Question: Why does the threshold shift of my amorphous silicon transistor model grow as the logarithm of time, and what lifetime follows?

I am modelling the build-up of electrons in the SiN gate dielectric of an n-channel amorphous silicon thin-film transistor. The channel is a conducting plane at x = 0 and the gate is at x = d. Electrons leave the channel by thermal activation over a barrier whose top is at x = a, and come to rest in a sheet of traps at x = s, with a < s < d. All device parameters are assumed values of a model:

• nitride thickness d = 200 nm
• relative permittivity εᵣ = 7
• position of the barrier top a = 4 nm
• position of the trap sheet s = 5 nm
• barrier height at zero field E₀ = 1.4 eV
• attempt flux J = 10²⁴ cm⁻² s⁻¹

The traps start empty. In an accelerated test the voltage across the nitride is U = 20 V, gate positive, at T = 350 K. In use it is U = 10 V at T = 300 K. The end of life is a threshold shift Dc = 3 V.

(a) What law does the threshold shift D(t) obey?
(b) How large is it between 1 s and 10⁵ s of the test?
(c) What are the lifetimes in the test and in use?
(d) Can I get the second lifetime by multiplying the first by the ratio of the initial drift rates?

Answer

Each trapped electron weakens the field that helps the next one over the barrier. The barrier therefore rises in proportion to the stored charge, and the rate falls exponentially with it. Integrating that rate gives the logarithm.

Premises

Let q be the positive elementary charge, k Boltzmann's constant, ε = εᵣε₀ the permittivity and N the number of trapped electrons per unit area. I take the following as the definition of the model, and all the numbers below are results of this model.

1. The trapped charge is a uniform sheet, and there is no other charge inside the nitride.
2. The trapping flux follows the Arrhenius law dN/dt = J exp(−E/kT), where E is the barrier height in the actual field. J, E₀ and a do not depend on field, temperature or N.
3. Trapped electrons are not released, and the supply of empty traps does not limit the flux.
4. U and T are constant during a run, and the field at the channel keeps the direction that attracts electrons to the interface.

(a) From electrostatics to the ageing law

Let F₁ be the field between channel and trap sheet and F₂ the field between trap sheet and gate, both counted positive when they point from the gate toward the channel. Gauss's law at the sheet of charge density −qN, and the sum of the two voltage drops, give

ε(F₂ − F₁) = qN,
F₁s + F₂(d − s) = U.

Eliminating F₂,

F₁ = (U − D)/d, with D = KN and K = q(d − s)/ε.

To restore any given field at the channel, including the field at threshold, the gate voltage must be raised by D. So D is the threshold shift, and it serves as the measure of damage.

An electron moving from the channel to the barrier top moves toward the positive gate and loses potential energy qF₁a. The barrier is then

E = E₀ − qaF₁ = Eᵢ + (qa/d)D, with Eᵢ = E₀ − qaU/d.

It starts at Eᵢ and rises linearly with the damage. Putting it into the Arrhenius law and multiplying by K,

dD/dt = r₀ exp(−D/D₀),

r₀ = KJ exp(−Eᵢ/kT), D₀ = kTd/(qa).

Here r₀ is the initial drift rate, and D₀ is the shift that raises the barrier by kT. Separate the variables and use D(0) = 0:

exp(D/D₀) dD = r₀ dt,
D₀[exp(D/D₀) − 1] = r₀t.

Solving for D gives the ageing law:

D(t) = D₀ ln(1 + r₀t/D₀) = D₀ ln(1 + t/τ), with τ = D₀/r₀.

At early times the growth is linear. For y ≥ 0 we have 1 − y ≤ 1/(1 + y) ≤ 1, which integrates to y − y²/2 ≤ ln(1 + y) ≤ y. With y = t/τ, this says that D lies below r₀t by a fraction of at most t/(2τ).

At late times each decade adds the same amount. The gain from t to 10t is

D(10t) − D(t) = D₀ ln[(τ + 10t)/(τ + t)]
= D₀ ln 10 − D₀ ln[1 + 9τ/(τ + 10t)].

The last term is smaller in size than (9/10)D₀τ/t, so for t ≫ τ the gain approaches D₀ ln 10 from below. That much shift raises the barrier by kT ln 10 and cuts the rate tenfold, which is why the next equal step takes ten times as long.

(b) Numbers for the test

Two constants belong to the device alone:

K = q(200 nm − 5 nm)/(7 ε₀) = 5.04 × 10⁻¹² V cm²,
KJ = 5.04 × 10⁻¹² V cm² × 10²⁴ cm⁻² s⁻¹ = 5.04 × 10¹² V/s.

At 350 K the thermal energy is kT = 30.16 meV. With U = 20 V,

Eᵢ = 1.4 eV − 0.400 eV = 1 eV,
Eᵢ/kT = 33.16,
r₀ = 5.04 × 10¹² V/s × exp(−33.16) = 0.0201 V/s,
D₀ = 30.16 mV × (200 nm)/(4 nm) = 1.508 V,
τ = D₀/r₀ = 75.0 s.

The ageing law then gives these shifts, with the gain over the preceding decade in brackets:

t = 1 s: D = 0.020 V
t = 10 s: D = 0.189 V (0.169 V)
t = 100 s: D = 1.277 V (1.089 V)
t = 10³ s: D = 4.015 V (2.737 V)
t = 10⁴ s: D = 7.389 V (3.375 V)
t = 10⁵ s: D = 10.851 V (3.462 V)

At the first time the shift is within 1 percent of r₀t. The last gain is within 1 percent of the limit D₀ ln 10 = 3.472 V per decade.

Premise 4 requires F₁ > 0, that is D < U. In the test D would reach U at t = τ[exp(U/D₀) − 1] = 4.32 × 10⁷ s. The law is derived for times shorter than this, which include all the entries above.

Compared with the pure logarithm D₀ ln(t/τ), drawn as zero before τ = 75.0 s, the full ageing law lies higher at all times but merges with it for t ≫ τ. The plot shows both for the test at U = 20 V and T = 350 K, and on its logarithmic time axis the late growth is a straight line rising by 3.47 V per decade. The shift reaches Dc = 3 V after 474 s, just past the bend between linear and logarithmic growth.

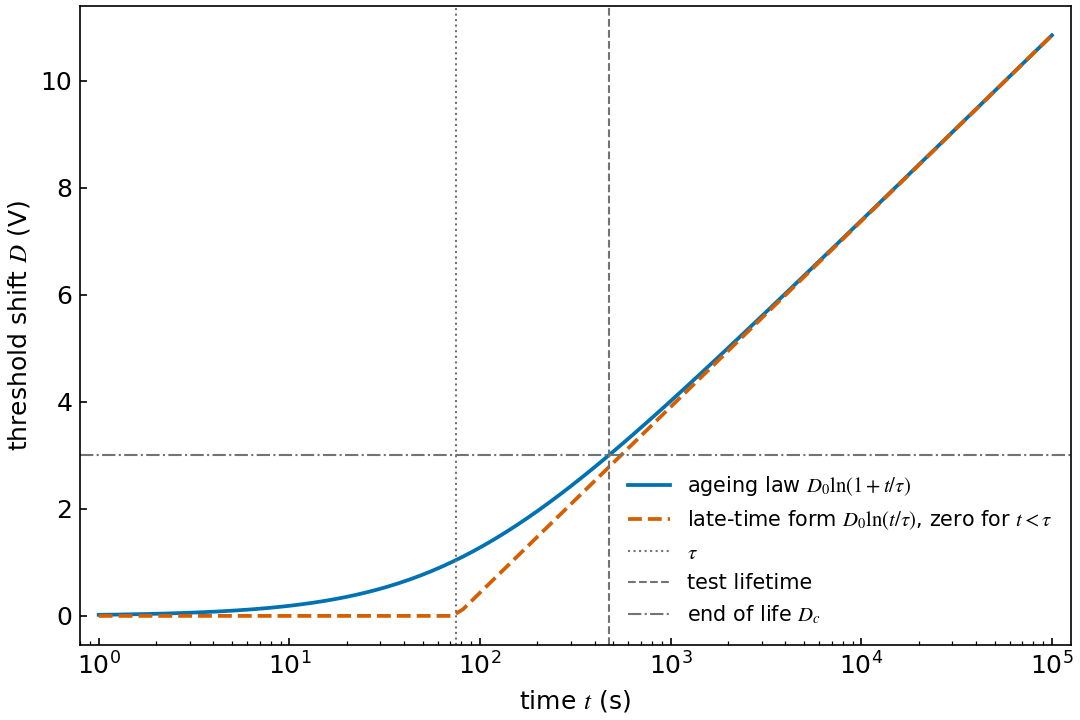

(c) Lifetimes

Setting D = Dc in the integrated rate equation gives the lifetime

t_life = τ[exp(Dc/D₀) − 1].

The criterion Dc = 3 V is below U in both runs, so premise 4 holds up to the end of life. It corresponds to N = Dc/K = 5.95 × 10¹¹ electrons per cm² and to a barrier rise of qaDc/d = 60 meV.

In the test Dc/D₀ = 1.989, so

t_life(test) = 75.0 s × 6.31 = 474 s.

In use kT = 25.85 meV, and the same formulas give

Eᵢ = 1.4 eV − 0.200 eV = 1.20 eV,
r₀ = 5.04 × 10¹² V/s × exp(−46.42) = 3.49 × 10⁻⁸ V/s,
D₀ = 1.293 V,
τ = 3.70 × 10⁷ s.

Now Dc/D₀ = 2.321, so

t_life(use) = 3.70 × 10⁷ s × 9.18 = 3.40 × 10⁸ s,

or 10.8 years, with one year taken as 3.156 × 10⁷ s.

(d) Scaling by the initial rates

Write the lifetime as

t_life = (Dc/r₀) g(Dc/D₀), with g(y) = (eʸ − 1)/y.

The factor Dc/r₀ is the lifetime at a constant drift rate, 2.72 years in use. The factor g is the extension due to the rising barrier. Since g(y) is the average of exp(yz) over 0 ≤ z ≤ 1, it exceeds 1 for y > 0 and increases with y. The acceleration factor is

t_life(use)/t_life(test) = [r₀(test)/r₀(use)] × [g(use)/g(test)].

If the two runs differ in voltage alone, your scaling works. D₀ does not contain U, so the two values of g cancel. Moreover qaU/(kTd) = U/D₀, so r₀ is proportional to exp(U/D₀). At fixed temperature, lowering U by D₀ ln 10 therefore lengthens the life tenfold, provided U stays above Dc.

If the temperatures differ, the values of g do not cancel, because D₀ is proportional to T. The colder device has the smaller D₀ and the larger g. Here g(test) = 3.17 and g(use) = 3.96, so the acceleration factor is

5.75 × 10⁵ × 1.25 = 7.17 × 10⁵.

Multiplying the test lifetime by the ratio of initial rates alone would give 8.63 years, which underestimates the model's lifetime of 10.8 years.